# Acid-residue acceleration in phosphosilicate glass

Hydrogen fluoride vapour etches a planar phosphosilicate glass to the depth $d$ in the time $t$. All the phosphorus stays on the surface as an ideal, nonvolatile solute in a film of water. If the etch rate is $v_0+\kappa L_w$, then

$$d(t)=\frac{v_0}{\beta}\left(e^{\beta t}-1\right),\qquad \beta=\kappa V_w n_P\,\frac{a}{1-a}.$$

**Symbols.** $L_w$ is the volume of free water per unit area, $V_w$ the molar volume of water, and $n_P$ the moles of phosphorus per volume of glass. The water activity $a$ refers to pure liquid water at the film temperature, with $0<a<1$. The rate without residue is $v_0$, and $\kappa$ is the added rate per thickness of water, so $\kappa$ has the unit of an inverse time.

**Premises.**

- Each phosphorus atom gives one undissociated molecule of $\mathrm{H_3PO_4}$. Water bound in forming it does not count as free.
- The film is counted as a binary mixture of free water and acid. It is flat and carries no surface-energy terms.
- Free water stays in equilibrium with the vapour.
- Temperature and gas composition are constant, and so are $a$, $v_0$ and $\kappa$.
- There is no residue at $t=0$.

## Problem 1. At "$a/(1-a)$": how much water does the acid hold?

The film contains $N_P$ moles of acid per unit area. Find the moles of free water per unit area, $N_w$, at equilibrium with vapour of activity $a$, and show that the equilibrium is stable.

**Solution.** Measure free energy from the pure liquids. Ideal mixing contributes $RT(N_w\ln x_w+N_P\ln x_P)$, where $x_w$ and $x_P$ are the mole fractions. Water drawn from the vapour brings the chemical potential $RT\ln a$ per mole, which has to be subtracted. The function to be minimised, divided by $RT$, is

$$g=N_w\ln\frac{N_w}{N_w+N_P}+N_P\ln\frac{N_P}{N_w+N_P}-N_w\ln a .$$

Differentiating the logarithms gives the extra terms $1-x_w-x_P$, which sum to zero. What remains is

$$\frac{\partial g}{\partial N_w}=\ln\frac{N_w}{N_w+N_P}-\ln a .$$

It vanishes when the mole fraction of water equals $a$. Solving for $N_w$,

$$N_w=N_P\,\frac{a}{1-a}.$$

The second derivative, $N_P/[N_w(N_w+N_P)]$, is positive, so this is a minimum.

*Why not simply $a$?* The activity fixes the share of water in the whole film. The amount of acid is prescribed, so what is needed is water per acid, and that ratio is $a/(1-a)$.

*And the water made by the etch reaction?* It needs no term of its own. Equilibrium fixes $N_w$ whatever the source of the water, and any excess evaporates.

*And before any acid is present?* For $N_P=0$ the function reduces to $-N_w\ln a$, which is smallest at $N_w=0$. The model therefore starts without free water, and the starting rate is $v_0$.

## Problem 2. At "$L_w$": from etched depth to water thickness

The glass has density $\rho$ and mass fraction $w$ of elemental phosphorus, whose molar mass is $M_P$. Find $L_w$ at depth $d$.

**Solution.** A unit volume of glass contains the phosphorus mass $w\rho$, hence

$$n_P=\frac{w\rho}{M_P}.$$

Etching to depth $d$ removes the glass volume $d$ per unit area. Since all its phosphorus stays, $N_P=n_P d$. In an ideal solution water keeps its pure molar volume, so with Problem 1

$$L_w=V_wN_w=s\,d,\qquad s=V_w n_P\,\frac{a}{1-a}.$$

The number $s$ is the thickness of water gained per depth of glass lost.

*Is $L_w$ the film thickness?* No. The acid adds its own volume $V_r n_P d$, where $V_r$ is its molar volume. This volume does not enter $\beta$, because $\kappa$ multiplies the water alone. If the rate were instead $v_0+\kappa' L$ with the whole thickness $L$, the same steps would give $\beta'=\kappa' n_P\left[V_w a/(1-a)+V_r\right]$. The law would still be exponential, with another dependence on humidity.

## Problem 3. At "$e^{\beta t}$": where the exponential comes from

Find $d(t)$, and check it for vanishing $\beta$.

**Solution.** Insert $L_w=s\,d$ into the rate and write $\beta=\kappa s$:

$$\frac{\mathrm{d}d}{\mathrm{d}t}=v_0+\beta d .$$

The rate is linear in depth. Separating the variables, with $d=0$ at $t=0$,

$$t=\int_0^{d}\frac{\mathrm{d}y}{v_0+\beta y}=\frac1\beta\ln\!\left(1+\frac{\beta d}{v_0}\right).$$

Solving for $d$ gives

$$d(t)=\frac{v_0}{\beta}\left(e^{\beta t}-1\right),\qquad \frac{\mathrm{d}d}{\mathrm{d}t}=v_0e^{\beta t}.$$

*Is the division by $\beta$ harmless when there is no phosphorus?* Yes. Expanding the exponential,

$$d=v_0t+\tfrac12\beta v_0t^2+\dots,$$

and the limit $\beta\to0$ is the constant-rate law $d=v_0t$. The first correction is quadratic in time because the acid must accumulate before it can accelerate anything.

## Problem 4. At "$\beta$": separating it from $v_0$

The depths $d_1$ and $d_2$ are reached at the times $T$ and $2T$. Find $\beta$ without knowing $v_0$. At what depth has the rate doubled?

**Solution.** The prefactor $v_0/\beta$ cancels in the ratio:

$$\frac{d_2}{d_1}=\frac{e^{2\beta T}-1}{e^{\beta T}-1}=1+e^{\beta T},
\qquad
\beta=\frac1T\ln\!\left(\frac{d_2}{d_1}-1\right).$$

A constant rate gives the ratio 2 and hence $\beta=0$. For $\beta>0$ the ratio exceeds 2.

The rate doubles when $v_0+\beta d=2v_0$, that is, at the depth $d_{\times2}=v_0/\beta$. The prefactor of the depth law is thus itself a depth that can be read from the rate.

## Problem 5. The glass with 2 weight percent phosphorus at 20 percent humidity

Apply the result to a model glass with 2 weight percent elemental phosphorus. The relative humidity, referred to the film temperature, is 20 percent. The etch lasts 600 s. The atomic mass of phosphorus is 30.974 amu.

The assumed parameters are a glass density of 2.2 g/cm³, $V_w=$ 18 cm³/mol, $v_0=$ 0.2 nm/s and $\kappa=$ 0.3 s⁻¹. Treat the vapour as ideal. Find the depth, the water thickness and the final rate. Which humidity would double $\beta$ if $v_0$ and $\kappa$ stayed the same?

**Solution.** For an ideal vapour, $a$ is the ratio of the water pressure to the saturation pressure, which is the relative humidity as a fraction. The film then holds 4 acid molecules per molecule of free water.

The phosphorus density is

$n_P=w\rho/M_P=$ 0.00142 mol/cm³.

The water gained per etched depth is

$s=V_wn_P\,a/(1-a)=$ 0.00639.

Thus 100 nm of removed glass leaves 0.639 nm of free water. Multiplying $s$ by $\kappa$ gives

$\beta=$ 0.00192 s⁻¹, and $d_{\times2}=v_0/\beta=$ 104 nm.

The depth law, the relation $L_w=s\,d$ and the rate $v_0e^{\beta t}$ give:

| Time (s) | Depth (nm) | Free water $L_w$ (nm) | Rate (nm/s) |
|---|---|---|---|
| 0 | 0 | 0 | 0.2 |
| 300 | 81.1 | 0.518 | 0.356 |
| 600 | 225 | 1.44 | 0.632 |

At the constant rate $v_0$ the depth would be 120 nm. The residue therefore adds 105 nm. The two depths in the table have the ratio 2.78, and the formula of Problem 4 returns $\beta=$ 0.00192 s⁻¹ from it.

For the last question, let $a'$ be the new activity. The condition

$$\frac{a'}{1-a'}=\frac{2a}{1-a}\quad\text{gives}\quad a'=\frac{2a}{1+a},$$

which is 33.3 percent humidity. This is less than twice the original humidity, because raising $a$ also lowers the denominator $1-a$.

*How does the humidity change the course of the etch?* The depth is plotted against time at 10, 20 and 30 percent humidity and for the constant rate $v_0$, with the glass at 2 weight percent phosphorus, $v_0=$ 0.2 nm/s, $\kappa=$ 0.3 s⁻¹ and the other parameters held fixed as above. All the curves start with the same slope, and the more humid the vapour, the further the depth rises above the straight line.

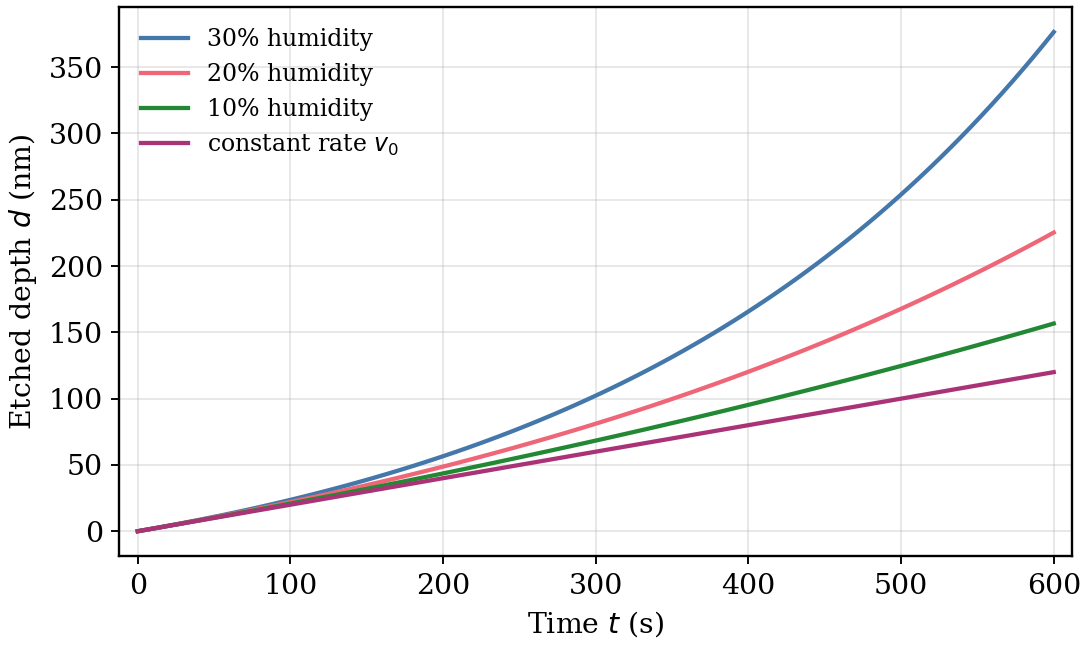

These depths and rates belong to the model with its assumed parameters. The factor $a/(1-a)=$ 0.250 follows from the humidity, the ideal vapour and the ideal-film premises, without the assumed parameters.